\section*{Moving-range limits under first-order autocorrelation}

An individuals chart takes its limits from the average moving range, the mean absolute difference between successive readings. If successive readings are positively correlated, these differences are on average smaller than for independent readings with the same spread, and the limits come out too narrow. This tutorial derives the width of the limits and the resulting alarm probability for a first-order autoregressive process, and then evaluates both for a model of the additive level in a Cu plating bath.

\subsection*{1. Premises and conventions}

\textbf{Process.} The readings $X_t$, $t=1,2,\dots$, have constant mean $\mu$. With $Y_t=X_t-\mu$ they obey
\begin{equation}
Y_t=f\,Y_{t-1}+e_t,\qquad |f|<1, \label{ar}
\end{equation}
where the $e_t$ are independent Gaussian variables of mean zero and variance $\sigma_e^2>0$, and $e_t$ is independent of all earlier readings. The process is stationary and Gaussian: any set of readings is jointly normal, and its distribution does not change under a shift in time. The standard deviation of a single reading is $s$, so $Y_t/s$ is standard normal. Its distribution function is $\Phi$.

\textbf{Chart.} From $n$ baseline readings one forms the mean $\bar X_n$, the moving ranges $M_t=|X_t-X_{t-1}|$ and
\begin{equation}
\bar M_n=\frac{1}{n-1}\sum_{t=2}^{n}M_t,\qquad
\hat\sigma_n=\frac{\bar M_n}{d_2}. \label{est}
\end{equation}
The constant $d_2$ is the expected range of two independent standard normal variables. The limits are $\bar X_n\pm3\hat\sigma_n$, and a later reading outside them is an alarm. The process stays unchanged throughout, so every alarm is a false alarm.

\textbf{Limit.} The results hold for $n\to\infty$.

\subsection*{2. Covariances of the readings}

Take the variance of both sides of (\ref{ar}). Since $e_t$ is independent of $Y_{t-1}$ and the variance is the same at all times, $s^2=f^2s^2+\sigma_e^2$, hence
\begin{equation}
s^2=\frac{\sigma_e^2}{1-f^2}. \label{var}
\end{equation}
Next write (\ref{ar}) for time $t+k$ with $k\ge1$, multiply by $Y_t$ and take the expectation. The noise term drops out, and each step in $k$ brings one factor $f$:
\begin{equation}
\mathrm{Cov}(X_t,X_{t+k})=s^2f^{k},\qquad k\ge0. \label{acov}
\end{equation}
Here and below $f^0=1$, also for $f=0$.

\subsection*{3. Expected moving range}

The difference $D_t=X_t-X_{t-1}$ is Gaussian with mean zero. Its variance $\tau^2$ follows from (\ref{acov}):
\begin{equation}
\tau^2=s^2+s^2-2s^2f=2s^2(1-f). \label{tau}
\end{equation}
For a Gaussian variable of mean zero and variance $\tau^2$,
\begin{equation}
E|D_t|=2\int_0^\infty \frac{x}{\tau\sqrt{2\pi}}\,e^{-x^2/(2\tau^2)}\,dx
=\tau\sqrt{\frac{2}{\pi}}. \label{fold}
\end{equation}
The constant $d_2$ comes from the same formula. The difference of two independent standard normal variables has variance 2, so
\begin{equation}
d_2=\sqrt2\,\sqrt{\frac2\pi}=\frac{2}{\sqrt\pi}, \label{d2}
\end{equation}
which is 1.128. Insert (\ref{tau}) into (\ref{fold}) and divide by (\ref{d2}):
\begin{equation}
E\,\hat\sigma_n=\frac{2s\sqrt{(1-f)/\pi}}{2/\sqrt\pi}=s\sqrt{1-f}. \label{mean}
\end{equation}
This expectation holds for every $n\ge2$. It remains to show that $\hat\sigma_n$ itself approaches it. The moving ranges are dependent, so the law of large numbers for independent variables does not apply, and the variance of their average has to be bounded.

\subsection*{4. Convergence of the moving-range estimate}

\textbf{Correlation of the differences.} For $k\ge1$, expanding the product of differences and using (\ref{acov}) gives
\begin{equation}
\mathrm{Cov}(D_t,D_{t+k})=s^2\left(2f^k-f^{k-1}-f^{k+1}\right)=-s^2f^{k-1}(1-f)^2 .
\end{equation}
Division by $\tau^2$ gives the correlation coefficient
\begin{equation}
\rho_k=-\frac{(1-f)f^{k-1}}{2}. \label{rho}
\end{equation}

\textbf{Correlation of the absolute values.} Let $U$ and $V$ be jointly normal with mean zero, variance one and correlation $\rho=\cos\alpha$. They can be written as $U=R\cos\theta$ and $V=R\cos(\theta-\alpha)$, where $R$ and $\theta$ are the polar coordinates of two independent standard normal variables. Then $\theta$ is uniform on a full circle and independent of $R$, and $E R^2=2$. With $2\cos\theta\cos(\theta-\alpha)=\rho+\cos(2\theta-\alpha)$ and $\psi=2\theta-\alpha$, which is again uniform modulo $2\pi$,
\begin{equation}
E|UV|=\frac1\pi\int_0^\pi|\rho+\cos\psi|\,d\psi .
\end{equation}
The integrand changes branch at $\psi_0=\pi/2+\arcsin\rho$, where $\cos\psi_0=-\rho$ and $\sin\psi_0=\sqrt{1-\rho^2}$. Integrating the two parts gives $\rho(2\psi_0-\pi)+2\sin\psi_0$, so
\begin{equation}
E|UV|=\frac2\pi\left(\sqrt{1-\rho^2}+\rho\arcsin\rho\right). \label{absuv}
\end{equation}
Since $E|U|\,E|V|=2/\pi$, the covariance is
\begin{equation}
\mathrm{Cov}(|U|,|V|)=\frac2\pi\,g(\rho),\qquad
g(\rho)=\sqrt{1-\rho^2}+\rho\arcsin\rho-1 .
\end{equation}

\textbf{A bound.} We have $g(0)=g'(0)=0$ and $g''(\rho)=(1-\rho^2)^{-1/2}$. The power series of $g''$ contains even powers with positive coefficients. Therefore $g(\rho)=\sum_{j\ge1}c_j\rho^{2j}$ with $c_j>0$, and for $|\rho|\le1$
\begin{equation}
0\le g(\rho)\le\rho^2\sum_{j\ge1}c_j=\rho^2g(1)=\rho^2\left(\frac\pi2-1\right).
\end{equation}
Scaled to the differences, this reads
\begin{equation}
0\le\mathrm{Cov}(M_t,M_{t+k})\le\tau^2\left(1-\frac2\pi\right)\rho_k^2 . \label{covm}
\end{equation}
At lag zero the variance is $\tau^2-\tau^2\,2/\pi=\tau^2(1-2/\pi)$.

\textbf{Variance of the average.} The variance of $\bar M_n$ is the sum of all covariances divided by $(n-1)^2$. Because none of them is negative, extending the sum over lags to infinity gives an upper bound:
\begin{equation}
\mathrm{Var}(\bar M_n)\le\frac{\tau^2(1-2/\pi)}{n-1}\left(1+2\sum_{k=1}^\infty\rho_k^2\right).
\end{equation}
From (\ref{rho}) and the geometric series,
\begin{equation}
\sum_{k=1}^\infty\rho_k^2=\frac{(1-f)^2}{4(1-f^2)}=\frac{1-f}{4(1+f)}, \label{sumrho}
\end{equation}
and thus
\begin{equation}
\mathrm{Var}(\bar M_n)\le\frac{\tau^2(1-2/\pi)}{n-1}\,\frac{3+f}{2(1+f)} .
\end{equation}
The right side tends to zero as $n\to\infty$. By Chebyshev's inequality and (\ref{mean}),
\begin{equation}
\hat\sigma_n\longrightarrow s\sqrt{1-f}\quad\mbox{in probability.} \label{main1}
\end{equation}

\subsection*{5. Alarm probability per point}

The centre line converges as well. From (\ref{acov}),
\begin{equation}
\mathrm{Var}(\bar X_n)\le\frac{s^2}{n}\left(1+2\sum_{k=1}^\infty|f|^k\right)
=\frac{s^2}{n}\,\frac{1+|f|}{1-|f|}\longrightarrow0 ,
\end{equation}
so $\bar X_n\to\mu$ in probability.

Let $X_m$ be a reading after the baseline, $m>n$. It raises an alarm if $|T_n|>3$, where
\begin{equation}
T_n=\frac{X_m-\bar X_n}{\hat\sigma_n}.
\end{equation}
The variable $Z=(X_m-\mu)/s$ is standard normal for every $m$. Slutsky's theorem requires that $\bar X_n$ and $\hat\sigma_n$ converge in probability to constants, the second one nonzero. It does not require them to be independent of $X_m$. Hence $T_n$ converges in distribution to $Z/\sqrt{1-f}$. This limit has a continuous distribution, so the probability of $|T_n|>3$ converges to
\begin{equation}
p=P\left(|Z|>3\sqrt{1-f}\right)=2\,\Phi\left(-3\sqrt{1-f}\right). \label{main2}
\end{equation}
For $f=0$ this is the nominal value $p_0=2\Phi(-3)$. Since $\Phi$ increases with its argument, $p>p_0$ for $f>0$ and $p<p_0$ for $f<0$.

The alarm probability climbs by orders of magnitude as $f$ increases, crossing the nominal value at $f=0$ and reaching 0.034 at $f=1/2$. The curve shows $p$ from (\ref{main2}) on a logarithmic scale, for limits at three times the moving-range estimate and $n\to\infty$; the horizontal line marks $p_0$.

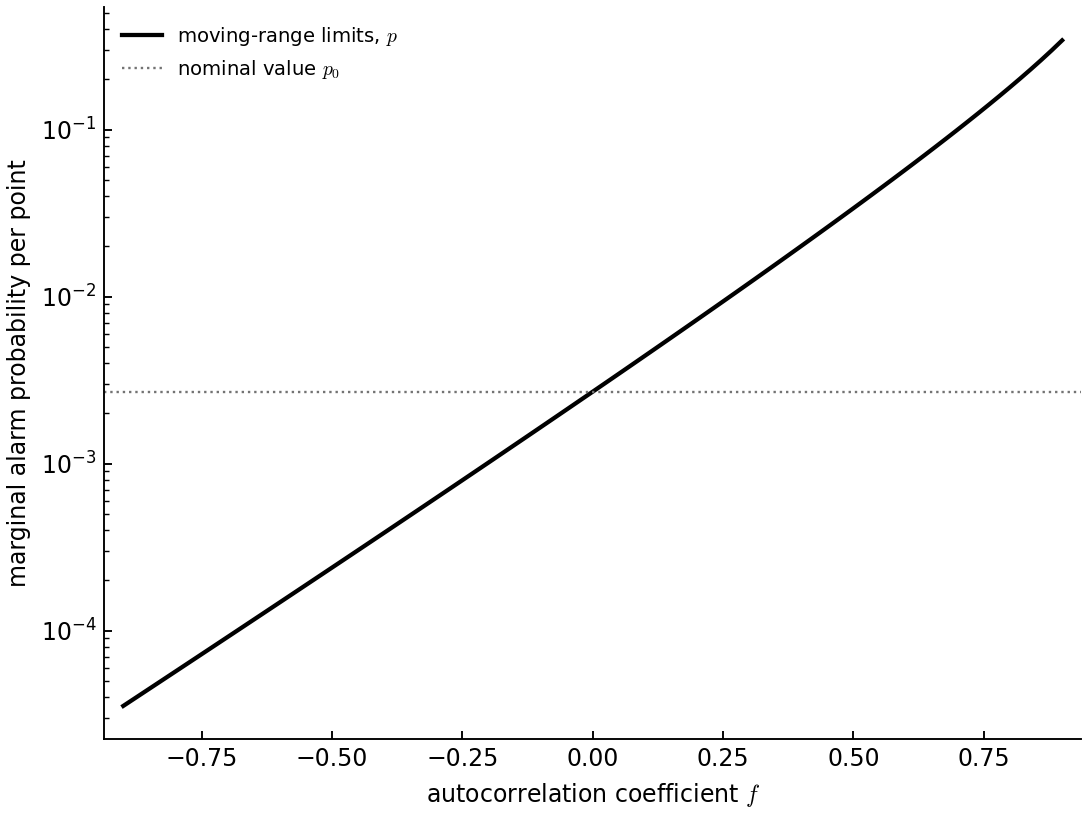

\subsection*{6. What ``marginal'' means}

The probability $p$ refers to one reading with no knowledge of its predecessors. The expected number of alarms in $N$ later readings is $Np$, because expectations add even for dependent events. For $f\ne0$ the probability of an alarm depends on the preceding reading, as the conditional probabilities show.

In the limit $n\to\infty$ the half-width of the limits is $L=3s\sqrt{1-f}$. Given $Y_{t-1}=y$, equation (\ref{ar}) makes $Y_t$ Gaussian with mean $fy$ and variance $\sigma_e^2=s^2(1-f^2)$. The alarm probability is then
\begin{equation}
p(y)=\Phi\left(\frac{fy-L}{s\sqrt{1-f^2}}\right)+\Phi\left(\frac{-fy-L}{s\sqrt{1-f^2}}\right). \label{cond}
\end{equation}
Two cases have short forms. If the previous reading was on the centre line,
\begin{equation}
p(0)=2\,\Phi\left(-\frac{3}{\sqrt{1+f}}\right). \label{pc}
\end{equation}
If it was on the upper limit, $y=L$,
\begin{equation}
p(L)=\Phi\left(-\frac{3(1-f)}{\sqrt{1+f}}\right)+\Phi\left(-3\sqrt{1+f}\right). \label{pl}
\end{equation}
The average of $p(y)$ over the normal distribution of $y$ is $p$. For $f\ne0$ we have $(1+f)(1-f)<1$, so $3/\sqrt{1+f}>3\sqrt{1-f}$ and $p(0)<p$: after a reading on the centre line, an alarm is less probable than the marginal value.

\subsection*{7. Limits with the nominal marginal probability}

The spread of individual readings can be estimated directly by
\begin{equation}
S_n^2=\frac1n\sum_{t=1}^n(X_t-\bar X_n)^2
=\frac1n\sum_{t=1}^nY_t^2-(\bar X_n-\mu)^2 .
\end{equation}
The last term tends to zero in probability. The first has expectation $s^2$. For jointly normal variables of mean zero, $\mathrm{Cov}(Y_t^2,Y_{t+k}^2)=2\,[\mathrm{Cov}(Y_t,Y_{t+k})]^2=2s^4f^{2k}$, so
\begin{equation}
\mathrm{Var}\left(\frac1n\sum_{t=1}^nY_t^2\right)\le\frac{2s^4}{n}\left(1+2\sum_{k=1}^\infty f^{2k}\right)
=\frac{2s^4}{n}\,\frac{1+f^2}{1-f^2}\longrightarrow0 .
\end{equation}
Therefore $S_n\to s$ in probability. Repeating Section 5 with $S_n$ in place of $\hat\sigma_n$ shows that the limits $\bar X_n\pm3S_n$ have the marginal alarm probability $p_0$.

The two estimates together also yield the coefficient. By (\ref{main1}),
\begin{equation}
1-\frac{\hat\sigma_n^2}{S_n^2}\longrightarrow f\quad\mbox{in probability.}
\end{equation}

\subsection*{8. Illustration: additive level in a Cu plating bath}

Let the additive level, expressed in percent of its target value, follow the model (\ref{ar}) with $f=$ 0.8. The mean is assumed to be 100\,\% and the standard deviation of single readings is assumed to be $s=$ 2\,\%, both relative to the target. The baseline is taken as long enough for the limiting values to be used.

The moving-range estimate (\ref{main1}) is $s\sqrt{1-f}=$ 0.894\,\%, a fraction 0.447 of the true $s$. The limits lie at $3\sqrt{1-f}=$ 1.34 true standard deviations from the mean. Equation (\ref{main2}) and the nominal value $2\Phi(-3)$ give the following comparison.

\begin{center}
\begin{tabular}{lcc}
 & from $\hat\sigma_n$ & from $S_n$ \\
\hline
Lower limit (\% of target) & 97.32 & 94.00 \\
Upper limit (\% of target) & 102.68 & 106.00 \\
Marginal alarm probability (\%) & 18.0 & 0.270 \\
Expected alarms in 100 readings & 18.0 & 0.270
\end{tabular}
\end{center}

The moving-range limits thus raise the false-alarm probability per point by a factor of 66.6. This factor depends on $f$ alone, whereas the positions of the limits rest on the assumed mean and standard deviation.

The conditional probabilities (\ref{pc}) and (\ref{pl}) show how the alarms cluster in this model. After a reading on the centre line, the next one raises an alarm with probability 2.53\,\%. After a reading on the upper limit, the probability is 32.7\,\%, which exceeds the marginal value.